Question: What changes the nitride-to-oxide selectivity of a fluorine-atom etch, and by how much?

I want to remove silicon nitride and keep SiO₂, using F atoms from a downstream source with the wafer at 320 K. I describe each material by a rate of the form a·n_F·√T·exp(−E/kT), with the lower barrier E for the nitride. What happens to the selectivity if I change one of the following?

A. The temperature.
B. The supply of F atoms.
C. The barriers.
D. The geometry, from a flat wafer to a deep slit.
E. The oxide loss, by adding a contribution that needs no F.

I would like to get each sign by reasoning before calculating the size. And if cooling slows the etch, can I get the speed back from the source without giving up the selectivity?

Answer

Ask of each change whether it multiplies both rates by the same factor. If it does, it drops out of their ratio. If it does not, the sign of the response follows from which rate gains more or loses less.

The rate law and the selectivity

Let index 1 denote the nitride and index 2 the oxide, and let k be Boltzmann's constant. The premises are these.

(i) The F atoms, of mass m, form a Maxwellian gas whose density n_F is the same at both surfaces. Gas and surfaces share the temperature T unless stated otherwise.

(ii) An atom that strikes material i is consumed with probability γᵢ = gᵢ exp(−Eᵢ/kT), and otherwise returns to the gas. The prefactor gᵢ and the positive barrier Eᵢ do not depend on temperature, density or time.

(iii) Each consumed atom removes a volume Ωᵢ of solid. No other process removes or deposits material.

The flux onto a surface is n_F times the normal velocity v, averaged over the Maxwell distribution with the receding atoms counted as zero:

J = n_F ∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv = n_F √(kT/(2πm)) = n_F v̄/4,

where v̄ = √(8kT/(πm)) is the mean speed. The surface recedes at the rate Rᵢ = ΩᵢγᵢJ, which is your law:

Rᵢ = aᵢ n_F √T exp(−Eᵢ/kT), with aᵢ = Ωᵢgᵢ √(k/(2πm)).   (1)

Define the selectivity as S = R₁/R₂, a ratio of thicknesses removed, and write ΔE = E₂ − E₁. The common factor n_F √T cancels:

S = (a₁/a₂) exp(ΔE/kT).   (2)

For numbers I use a model nitride and a model oxide with these assumed parameters:

Nitride: E₁ = 0.15 eV, g₁ = 0.02, Ω₁ = 0.006 nm³.
Oxide: E₂ = 0.25 eV, g₂ = 0.01, Ω₂ = 0.01 nm³.

I also assume n_F = 10¹⁵ cm⁻³, and take m = 19 amu. All the results below belong to this model and are not data on real films.

At T₀ = 320 K the probabilities are γ₁ = 8.68 × 10⁻⁵ and γ₂ = 1.16 × 10⁻⁶. The rates are R₁ = 0.0778 nm/s and R₂ = 0.00172 nm/s, so the starting selectivity is S₀ = 45.1. In (2) this is the product of a₁/a₂ = 1.20 and an exponential factor of 37.6. Removing a thickness d₁ of nitride takes the time d₁/R₁ and costs a thickness d₁/S of exposed oxide.

A. Change the temperature at fixed density

Reasoning: cooling slows both reactions, but the one with the higher barrier loses the larger fraction of its rate. That is the oxide. The selectivity should therefore rise on cooling, while the nitride etch becomes slower.

Calculation: the logarithmic derivatives of (1) and (2) are

d ln Rᵢ/dT = (Eᵢ + kT/2)/(kT²),   (3)

d ln S/dT = −ΔE/(kT²).   (4)

The term kT/2 comes from √T and is the same for both materials, so it is absent from (4). With ΔE = 0.10 eV, each kelvin of cooling near T₀ raises S by 1.13 % and lowers R₁ by 1.86 %. For a finite step,

S/S₀ = exp[(ΔE/k)(1/T − 1/T₀)].   (5)

For the removal of d₁ = 20 nm of nitride this gives:

At 280 K: S = 75.7, etch time 598 s, oxide loss 0.264 nm.
At 320 K: S = 45.1, etch time 257 s, oxide loss 0.444 nm.
At 360 K: S = 30.1, etch time 132 s, oxide loss 0.664 nm.

Cooling multiplies S by 1.68, while heating by the same number of kelvins divides it by the smaller factor 1.50. The two differ because ln S is linear in 1/T, and the downward step changes 1/T more than the upward step does.

The price in speed follows by using (5) to eliminate the exponential from (1):

R₁(T)/R₁(T₀) = √(T/T₀) · (S/S₀)^(−E₁/ΔE).   (6)

Here E₁/ΔE = 1.5. To double the selectivity, (5) requires a temperature T_d with

1/T_d = 1/T₀ + (k ln 2)/ΔE,

which is T_d = 269 K. By (6) the nitride rate there is 0.324 times its starting value.

B. Change the supply of F atoms

Reasoning: both rates are proportional to the same flux. More flux should shorten the etch and leave the selectivity as it was.

Calculation: doubling n_F raises R₁ to 0.156 nm/s and R₂ to 0.00345 nm/s. The etch time falls to 129 s. The oxide is attacked twice as fast for half as long, so it still loses 0.444 nm, and S remains 45.1.

The density need not even be steady. At constant T the thickness removed is

dᵢ = aᵢ √T exp(−Eᵢ/kT) ∫ n_F(t) dt,

and the same integral appears for both materials. Pulsing or drift of the source therefore leaves d₁/d₂ = S.

The gas temperature drops out in the same way. Let the gas have its own temperature T_g, and let γᵢ in premise (ii) depend on the surface temperature. Then √T in (1) becomes √T_g, while the exponential keeps the surface temperature. Warming the gas to 360 K at fixed density, with the wafer held at 320 K, multiplies both rates by 1.06. At fixed F partial pressure the density falls as 1/T_g, so both rates are divided by that factor instead. In either case S is unchanged.

This answers your last question. Cool the gas and wafer to 269 K and multiply n_F by 3.09. The nitride then etches at its original rate, the selectivity is 90.2, and the oxide loss is halved to 0.222 nm. Under premises (i) to (iii), you can set S with the temperature and then set the speed with the density.

C. Change the barriers

Reasoning: (2) contains the barriers through their difference. A common shift should change the speed and preserve S. A shift that widens the difference should raise S.

Calculation: take a shift δ = 0.02 eV at T₀ with the prefactors fixed. The corresponding factor is exp(δ/kT₀) = 2.07.

Raising both barriers by δ divides both rates by 2.07, and S remains 45.1.

Lowering E₁ by δ multiplies both R₁ and S by 2.07, giving S = 93.1.

Raising E₂ by δ gives the same S = 93.1, with R₁ unchanged.

The response to cooling depends on the sign of ΔE, and a large S does not fix that sign. To see this, build a second model by exchanging the barriers, so that E₁ = 0.25 eV and E₂ = 0.15 eV. Choose g₁ = 0.752 and g₂ = 2.66 × 10⁻⁴, which reproduce both original rates at T₀. This model also has S = 45.1 at 320 K, but now the nitride has the higher barrier and loses more on cooling. At 280 K its selectivity is 26.9, against 75.7 for the first model.

Rates at one temperature thus cannot tell you which way to turn the temperature. Selectivities at two temperatures can, since (5) gives

ΔE = k ln(S/S₀)/(1/T − 1/T₀).

D. Move the surfaces into a deep slit

Reasoning: the walls consume F, so its density falls with depth. Nitride and oxide at the same depth still share one density, and their local selectivity remains (2). But the nitride at the bottom is the slowest to etch, and the oxide at the mouth is the fastest to be lost. The ratio of these two rates should be below S. Cooling reduces the consumption and evens out the density, so it should help this ratio more than it helps S.

Calculation: take a slit of width w and depth L, with x measured from the mouth, where the density is held at n₀. The bottom is inert, and the shape is treated as fixed. Both walls consist of alternating nitride and oxide layers, treated as a uniform surface with nitride fraction f and mean reaction probability

γ̄ = fγ₁ + (1 − f)γ₂.

Let premise (i) hold at each depth, and let transport be steady one-dimensional diffusion with coefficient D = c v̄ w, where c is a constant of the model. Per unit length of slit, diffusion supplies a slice dx with Dw (d²n/dx²) dx atoms per unit time, and its two walls consume 2γ̄ (n v̄/4) dx. Equating these gives

d²n/dx² = γ̄ n/(2cw²).

The mean speed has cancelled. With n = n₀ at x = 0 and dn/dx = 0 at x = L, the solution is

n(x) = n₀ cosh[φ(1 − x/L)]/cosh φ, with φ = (L/w) √(γ̄/(2c)).

The density at the bottom is n₀/cosh φ. The ratio of the nitride rate at the bottom to the oxide rate at the mouth is therefore

S_slit = S/cosh φ.   (7)

To differentiate this, define the weighted barrier Ē = [fγ₁E₁ + (1 − f)γ₂E₂]/γ̄. Then d ln γ̄/dT = Ē/(kT²), and φ, being proportional to √γ̄, has half that logarithmic derivative. Hence

d ln S_slit/dT = −[ΔE + (Ē/2) φ tanh φ]/(kT²).   (8)

The added term in the bracket is positive, which confirms that depletion strengthens the benefit of cooling.

Assume L/w = 200, f = 0.5 and c = 1. At T₀ this gives φ = 0.938, and the density at the bottom is 67.9 % of that at the mouth. The ratio (7) is 30.6, compared with the local value 45.1. Each kelvin of cooling now gains 1.72 % instead of 1.13 %.

At 280 K, φ falls to 0.634 and S_slit rises to 62.7. That is a gain by a factor of 2.05, against 1.68 on the flat wafer. Raising the source density cannot substitute for this cooling: φ does not contain n₀, so the whole profile scales up and S_slit stays the same.

E. Add an oxide loss that needs no F

Return to the flat wafer and relax premise (iii): let the oxide lose an additional thickness r per unit time, independent of both n_F and T.

Reasoning: the density no longer cancels. More F shortens the etch and gives the added loss less time to act, so the selectivity should now rise with density. Cooling lengthens the etch and gives that loss more time. As T falls toward zero, R₁ vanishes while the total oxide rate stays above r, so the gain from cooling must eventually turn into a loss.

Calculation: with β = r/R₂, the selectivity becomes

S_r = R₁/(R₂ + r) = S/(1 + β).   (9)

Since β is inversely proportional to n_F,

∂ ln S_r/∂ ln n_F = β/(1 + β),

which is positive. Assume r = 0.0005 nm/s. At T₀ this gives β = 0.290 and S_r = 35.0. Doubling the density halves β and raises S_r to 39.4.

For the temperature response at fixed density, apply (3) to the numerator and to the R₂ term of the denominator in (9). The latter carries the weight R₂/(R₂ + r) = 1/(1 + β), so

d ln S_r/dT = [β(E₁ + kT/2) − ΔE]/[(1 + β)kT²].   (10)

For β = 0 this reduces to (4). Cooling helps as long as β(E₁ + kT/2) is less than ΔE, and the slope vanishes where

β = ΔE/(E₁ + kT/2).   (11)

The product β(E₁ + kT/2) has the logarithmic derivative 1/(T + 2E₁/k) − 1/(2T) − E₂/(kT²), which is negative for kT < 2E₁. In that range (11) has at most one solution. The slope (10) is positive below that solution and negative above it, so the solution is a maximum of S_r.

Solving (11) for the model gives 297 K, where β = 0.614 and S_r = 37.2. Cooling further to 269 K, the step that doubled the selectivity in case A, now gives S_r = 32.3, below the value of 35.0 at the starting temperature.

The selectivity is plotted below against temperature for the flat wafer (2), for the slit (7) with L/w = 200, and for the added loss (9) with r = 0.0005 nm/s, the last at n_F = 10¹⁵ cm⁻³ and at twice that density. On cooling, S and S_slit rise steadily and draw together, and neither depends on the density. S_r instead passes through a maximum, at 297 K for the original density, and doubling the density raises this maximum and moves it to a lower temperature.

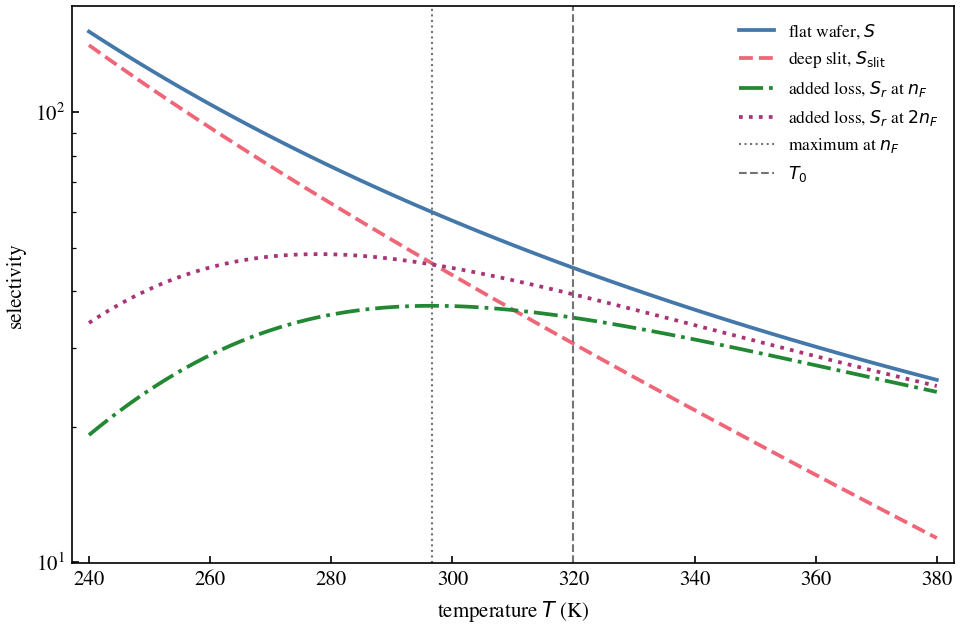

